# How does wave-packet spreading give the Kubo–Greenwood conductivity of a disordered nanotube?

**Question.** I model a carbon nanotube used as a wire on a chip. Its sites carry Anderson disorder: independent random energies, uniform between $-W/2$ and $W/2$, with $W/t_0=$ 0.2, where $t_0$ is the hopping energy. The zero-temperature dc conductivity at Fermi energy $E$ is the Kubo–Greenwood trace

$$\sigma(E)=\frac{\pi\hbar e^2}{\Omega}\,\mathrm{Tr}\left[v_x\,\delta(E-H)\,v_x\,\delta(E-H)\right].$$

My program follows the spreading of wave packets along the tube instead of evaluating this trace. How do I get $\sigma$ from the spreading, and which mean free path $l$ belongs to it?

---

**Answer.** The conductivity is $e^2$ times the density of states times half the long-time slope of the mean square displacement. If the velocity memory decays exponentially, that half slope has a plateau $v\,l$, with $v$ the axial speed. The seven problems below derive this and then apply it to the tube.

**Conventions.**

- $e>0$ is the elementary charge, and $\Omega$ is the length of the wire (the area or volume in higher dimension).
- $\mathrm{Tr}$ runs over sites and both spins. $H$ does not act on spin.
- $\rho(E)=\mathrm{Tr}\,\delta(E-H)/\Omega$ is the density of states.
- $X(t)=e^{iHt/\hbar}Xe^{-iHt/\hbar}$, and $v_x=(i/\hbar)[H,X]$ is the velocity along the wire.
- The limit $\Omega\to\infty$ comes before $t\to\infty$. Where disorder is averaged, the numerator and denominator of a ratio of traces are averaged separately.

The spreading at energy $E$ is

$$\Delta X^2(E,t)=\frac{\mathrm{Tr}\left[\delta(E-H)\,(X(t)-X)^2\right]}{\mathrm{Tr}\,\delta(E-H)} .$$

## Problem 1: From displacement to velocity memory

Define the velocity memory

$$C(t)=\frac{\mathrm{Tr}[\delta(E-H)\,v_x(t)\,v_x]}{\mathrm{Tr}\,\delta(E-H)}.$$

Show that half the slope of $\Delta X^2$ is the time integral of $\mathrm{Re}\,C$.

**Solution.** The displacement is the integral of the velocity, $X(t)-X=\int_0^t v_x(s)\,ds$. Its square contains the products $v_x(s)v_x(s')$. Since $\delta(E-H)$ commutes with the evolution operator and the trace is cyclic, each product depends on the time difference:

$$\Delta X^2=\int_0^t\!ds\int_0^t\!ds'\;C(s-s').$$

Complex conjugation reverses the order of the Hermitian factors in the trace, so $C(-s)=C(s)^*$. The imaginary parts therefore cancel between the two halves of the square. A difference $s$ occurs with weight $t-s$ in each half, hence

$$\Delta X^2=2\int_0^t(t-s)\,\mathrm{Re}\,C(s)\,ds .$$

Differentiating once gives the time-dependent diffusion coefficient

$$D(t)\equiv\frac12\frac{d}{dt}\Delta X^2=\int_0^t\mathrm{Re}\,C(s)\,ds .$$

## Problem 2: The long-time slope is the Kubo–Greenwood trace

Assume that $D(t)$ tends to a finite limit $D_\infty$. Show that $\sigma=e^2\rho D_\infty$.

**Solution.** Integration by parts gives, for $\eta>0$,

$$\int_0^\infty e^{-\eta s}\,\mathrm{Re}\,C(s)\,ds=\eta\int_0^\infty e^{-\eta t}D(t)\,dt .$$

The right side is an average of $D(t)$ with a normalised weight that moves to long times as $\eta\to0$. It therefore tends to $D_\infty$, and the left side may be used to calculate $D_\infty$.

In eigenstates of $H$, with $v_{mn}$ the matrix elements of $v_x$,

$$\mathrm{Tr}[\delta(E-H)v_x(s)v_x]=\sum_{mn}\delta(E-E_m)\,|v_{mn}|^2\,e^{i\omega_{mn}s},\qquad \omega_{mn}=\frac{E_m-E_n}{\hbar}.$$

The time integral of each term is

$$\int_0^\infty e^{-\eta s}\cos(\omega s)\,ds=\frac{\eta}{\eta^2+\omega^2}.$$

This Lorentzian has area $\pi$ in $\omega$. For $\Omega\to\infty$ first and $\eta\to0$ afterwards it acts as $\pi\delta(\omega)=\pi\hbar\,\delta(E_m-E_n)$. Thus

$$D_\infty\,\mathrm{Tr}\,\delta(E-H)=\pi\hbar\sum_{mn}\delta(E-E_m)\,\delta(E-E_n)\,|v_{mn}|^2=\pi\hbar\,\mathrm{Tr}[v_x\delta(E-H)v_x\delta(E-H)].$$

Multiplying by $e^2/\Omega$ turns the right side into the Kubo–Greenwood trace and the left side into $e^2\rho D_\infty$:

$$\boxed{\sigma(E)=e^2\rho(E)\lim_{t\to\infty}\frac12\frac{d}{dt}\Delta X^2(E,t)}$$

## Problem 3: Exponential velocity memory

Take $C(t)=v^2e^{-t/\tau}$ for $t\ge0$, where $v^2$ is the mean square axial velocity at energy $E$. Find $\Delta X^2$ and the plateau of $D(t)$. Compare $D(t)$ with the simpler estimate $\Delta X^2/(2t)$.

**Solution.** The integral of Problem 1 gives

$$\Delta X^2=2v^2\int_0^t(t-s)e^{-s/\tau}ds=2v^2\tau\left[t-\tau\left(1-e^{-t/\tau}\right)\right].$$

For $t\to0$ the ratio $\Delta X^2/t^2$ tends to $v^2$, which is ballistic motion. The half slope is

$$D(t)=v^2\tau\left(1-e^{-t/\tau}\right),$$

with plateau $D_\infty=v^2\tau$. With the convention $l=v\tau$ for the mean free path,

$$l=\frac{D_\infty}{v}.$$

The early spreading supplies $v$ and the plateau supplies $D_\infty$, so the two together fix $l$.

The quotient $\Delta X^2/(2t)$ has the same limit but carries the ballistic start along:

$$\frac{\Delta X^2}{2t}=v^2\tau\left[1-\frac{\tau}{t}\left(1-e^{-t/\tau}\right)\right].$$

In units of the plateau the two estimates are:

| $t/\tau$ | half slope $D(t)$ | quotient $\Delta X^2/(2t)$ |
|---|---|---|
| 1 | 0.63212 | 0.36788 |
| 3 | 0.95021 | 0.68326 |
| 10 | 0.99995 | 0.90000 |

The deficit of the half slope falls exponentially, while that of the quotient falls as $\tau/t$.

The comparison of the half slope $D(t)$ with the quotient $\Delta X^2/(2t)$ is plotted for exponential velocity memory, with both estimates in units of the plateau $v^2\tau$ and time in units of $\tau$, so that no other parameter remains. The half slope merges with the plateau after a few $\tau$, while the quotient is still visibly below it at $t=10\tau$.

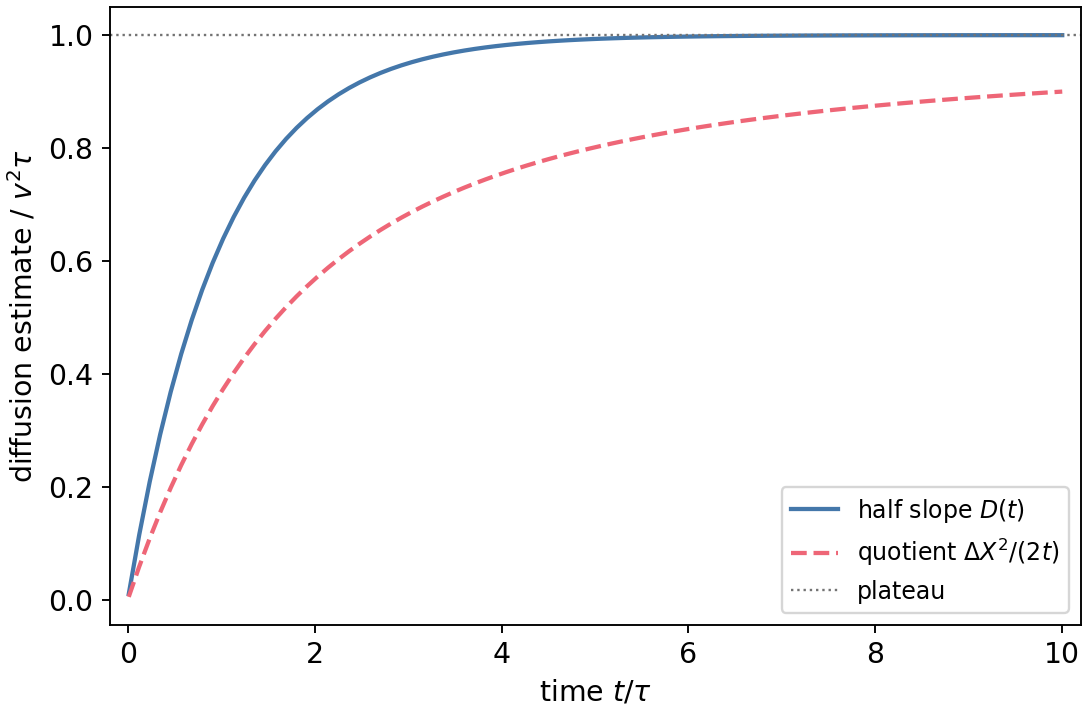

## Problem 4: Speed and density of states of the clean tube

Take an armchair tube $(n,n)$ with one orbital per atom, hopping $-t_0$ between nearest neighbours and lattice constant $a$. Find the states at $E=0$, their speed and $\rho(0)$.

**Solution.** Let $x$ run along the axis and $y$ around the tube, and let $d=a/\sqrt3$ be the bond length. An atom of sublattice A has B neighbours displaced by $(0,-d)$ and $(\pm a/2,\,d/2)$. The atoms lie in slices a distance $b=a/2$ apart, each with $n$ A atoms and $n$ B atoms. With $\theta=k_xb$, the hopping sum over the three neighbours is

$$f=e^{-ik_yd}+2e^{ik_yd/2}\cos\theta ,$$

and the energies are $\pm t_0|f|$. The circumference is $3nd$, so $k_y=2\pi q/(3nd)$ with $q=0,\dots,n-1$. Setting $\varphi=3k_yd/2=\pi q/n$ gives

$$|f|^2=(2\cos\theta+\cos\varphi)^2+\sin^2\varphi .$$

For $q\neq0$ this is at least $\sin^2(\pi/n)$, so those subbands stay at $|E|\ge t_0\sin(\pi/n)$. For $q=0$ the two bands are

$$E_\pm(\theta)=\mp t_0(1+2\cos\theta),$$

with equal amplitudes on A and B for the upper sign and opposite amplitudes for the lower sign. Both cross zero at $\theta=\pm2\pi/3$. This makes four crossings per spin, two moving right and two moving left. The speed at each is

$$v=\frac{b}{\hbar}\left|\frac{dE_\pm}{d\theta}\right|=\frac{\sqrt3\,t_0b}{\hbar}=\frac{\sqrt3\,a\,t_0}{2\hbar}.$$

Each crossing contributes $1/(2\pi\hbar v)$ states per length and energy. Four crossings and two spins give

$$\rho(0)=\frac{4}{\pi\hbar v}.$$

## Problem 5: Anderson disorder sets the memory time

Use Fermi's golden rule, which is second order in $W$, and a rate equation, which drops interference between successive scattering events. Find $\tau$ and $l$ at $E=0$.

**Solution.** The site energies have mean zero and variance

$$u^2=\frac1W\int_{-W/2}^{W/2}\varepsilon^2\,d\varepsilon=\frac{W^2}{12}.$$

A tube of $M$ slices has $N=2nM$ atoms and length $Mb$. The Bloch states of Problem 4 have amplitude of modulus $1/\sqrt N$ on every atom. The site energies are independent, so their contributions to the mean square matrix element add:

$$\overline{|\langle\psi'|V|\psi\rangle|^2}=N\,\frac{u^2}{N^2}=\frac{u^2}{N}.$$

This value is the same for all four crossings as final states. The rate into one of them is

$$\frac{2\pi}{\hbar}\,\frac{u^2}{N}\,\frac{Mb}{2\pi\hbar v}=\frac{u^2}{2\sqrt3\,n\hbar t_0},$$

where $\hbar v=\sqrt3\,t_0b$ was used. The total rate is four times this:

$$\Gamma=\frac{2u^2}{\sqrt3\,n\hbar t_0}=\frac{W^2}{6\sqrt3\,n\hbar t_0}.$$

An event leaves the carrier in each of the four crossings with equal probability, so its mean velocity afterwards is zero. Carriers without an event, a fraction $e^{-\Gamma t}$, keep their velocity. Therefore $C(t)=v^2e^{-\Gamma t}$, which is the memory law of Problem 3 with

$$\tau=\frac1\Gamma=\frac{6\sqrt3\,n\hbar t_0}{W^2},\qquad \boxed{l=v\tau=9\,n\,a\left(\frac{t_0}{W}\right)^2}$$

Half of the events reverse the direction of motion. The mean distance between reversals is therefore $2l$, a second length that must be kept apart from $l=v\tau$.

## Problem 6: The same conductivity from averaged Green's functions

Evaluate the Kubo–Greenwood trace at $E=0$ with disorder-averaged Green's functions, in the Born approximation for the self-energy and the ladder approximation for the current vertex. Work to leading order in $W$.

**Solution.** For independent site energies the Born self-energy is $\Sigma=u^2G_{ii}$, with $G_{ii}$ the clean retarded Green's function on one site. Its imaginary part is $-\pi$ times the density of states per atom and spin. At $E=0$ Problem 4 gives

$$-\mathrm{Im}\,G_{ii}=\pi\,\frac{Mb}{N}\,\frac{4}{2\pi\hbar v}=\frac{1}{\sqrt3\,n\,t_0}.$$

Each level acquires the half width

$$g=-\mathrm{Im}\,\Sigma=\frac{u^2}{\sqrt3\,n\,t_0}=\frac{\hbar}{2\tau},$$

with the $\tau$ of Problem 5. The real part of $\Sigma$ vanishes at $E=0$ because the clean spectrum is symmetric about zero.

The ladder correction contains the site-diagonal part of $Gv_xG$, summed over $\theta$. The averaged $G$ is even in $\theta$, since $f$ contains $\theta$ through $\cos\theta$, while $v_x$ is odd. The sum vanishes, and each $\delta(E-H)$ may be replaced by its average, a Lorentzian $A(\varepsilon)=(g/\pi)/(\varepsilon^2+g^2)$ at band energy $\varepsilon$.

With the bands linearised at the crossings, one crossing contributes

$$\int\frac{dk_x}{2\pi}\,v^2A^2=\frac{v}{2\pi\hbar}\int_{-\infty}^{\infty}A^2\,d\varepsilon=\frac{v}{2\pi\hbar}\,\frac{1}{2\pi g}.$$

Four crossings and two spins give

$$\sigma=\pi\hbar e^2\cdot8\cdot\frac{v}{4\pi^2\hbar g}=\frac{2e^2v}{\pi g}=\frac{4e^2}{\pi\hbar}\,v\tau .$$

The spreading formula gives the same value:

$$\sigma=e^2\rho D_\infty=e^2\,\frac{4}{\pi\hbar v}\,v^2\tau=\frac{8e^2}{h}\,l .$$

## Problem 7: The nanotube wire

Apply the results at $E=0$ to a model tube with $W/t_0=$ 0.2. The assumed parameters are $n=$ 10, $t_0=$ 2.7 eV and $a=$ 0.246 nm. Find $l$, the plateau, the conductivity and the resistance per length, without contacts.

**Solution.** The subbands with $q\neq0$ begin at $|E|=$ 0.834 eV. The level width is $\hbar/\tau=$ 1.04 meV, less than a hundredth of that energy, so the four crossings of Problem 4 are the states to use.

| quantity | formula | value |
|---|---|---|
| speed | $v=\sqrt3\,at_0/(2\hbar)$ | 8.74 × 10⁵ m/s |
| memory time | $\tau=6\sqrt3\,n\hbar t_0/W^2$ | 0.633 ps |
| mean free path | $l=9na(t_0/W)^2$ | 553.5 nm |
| plateau | $D_\infty=v^2\tau$ | 4840 cm²/s |
| line conductivity | $\sigma=8e^2l/h$ | 1.72 × 10⁻¹⁰ S m |
| resistance per length | $1/\sigma$ | 5830 Ω/µm |

The conductivity of a wire has the unit S m because $\rho$ counts states per length.

To read $l$ from the spreading, take $t=10\tau$. The root mean square displacement is then 2350 nm. The half slope divided by $v$ gives 553.5 nm, which agrees with $l$ to the four figures shown. The quotient $\Delta X^2/(2tv)$ gives 498 nm at the same time, which is too short.

The mean free path scales as $n/W^2$: doubling the disorder width divides $l$ and $\sigma$ by four, and doubling $n$ at fixed $W$ doubles both.

**Plateau and limit.** The table rests on the rate equation of Problem 5, in which the plateau lasts forever. Suppose that interference in the full $H$ keeps $\Delta X^2$ bounded instead. A nonzero limit of $D(t)$ would make $\Delta X^2$ grow linearly, so the limit, if it exists, is then zero, and so is the Kubo–Greenwood $\sigma$. If $D(t)$ still follows the exponential law long enough to reach its plateau first, $l=D_{\text{plateau}}/v$ remains the mean free path, and $e^2\rho D_{\text{plateau}}$ is the conductivity without that interference.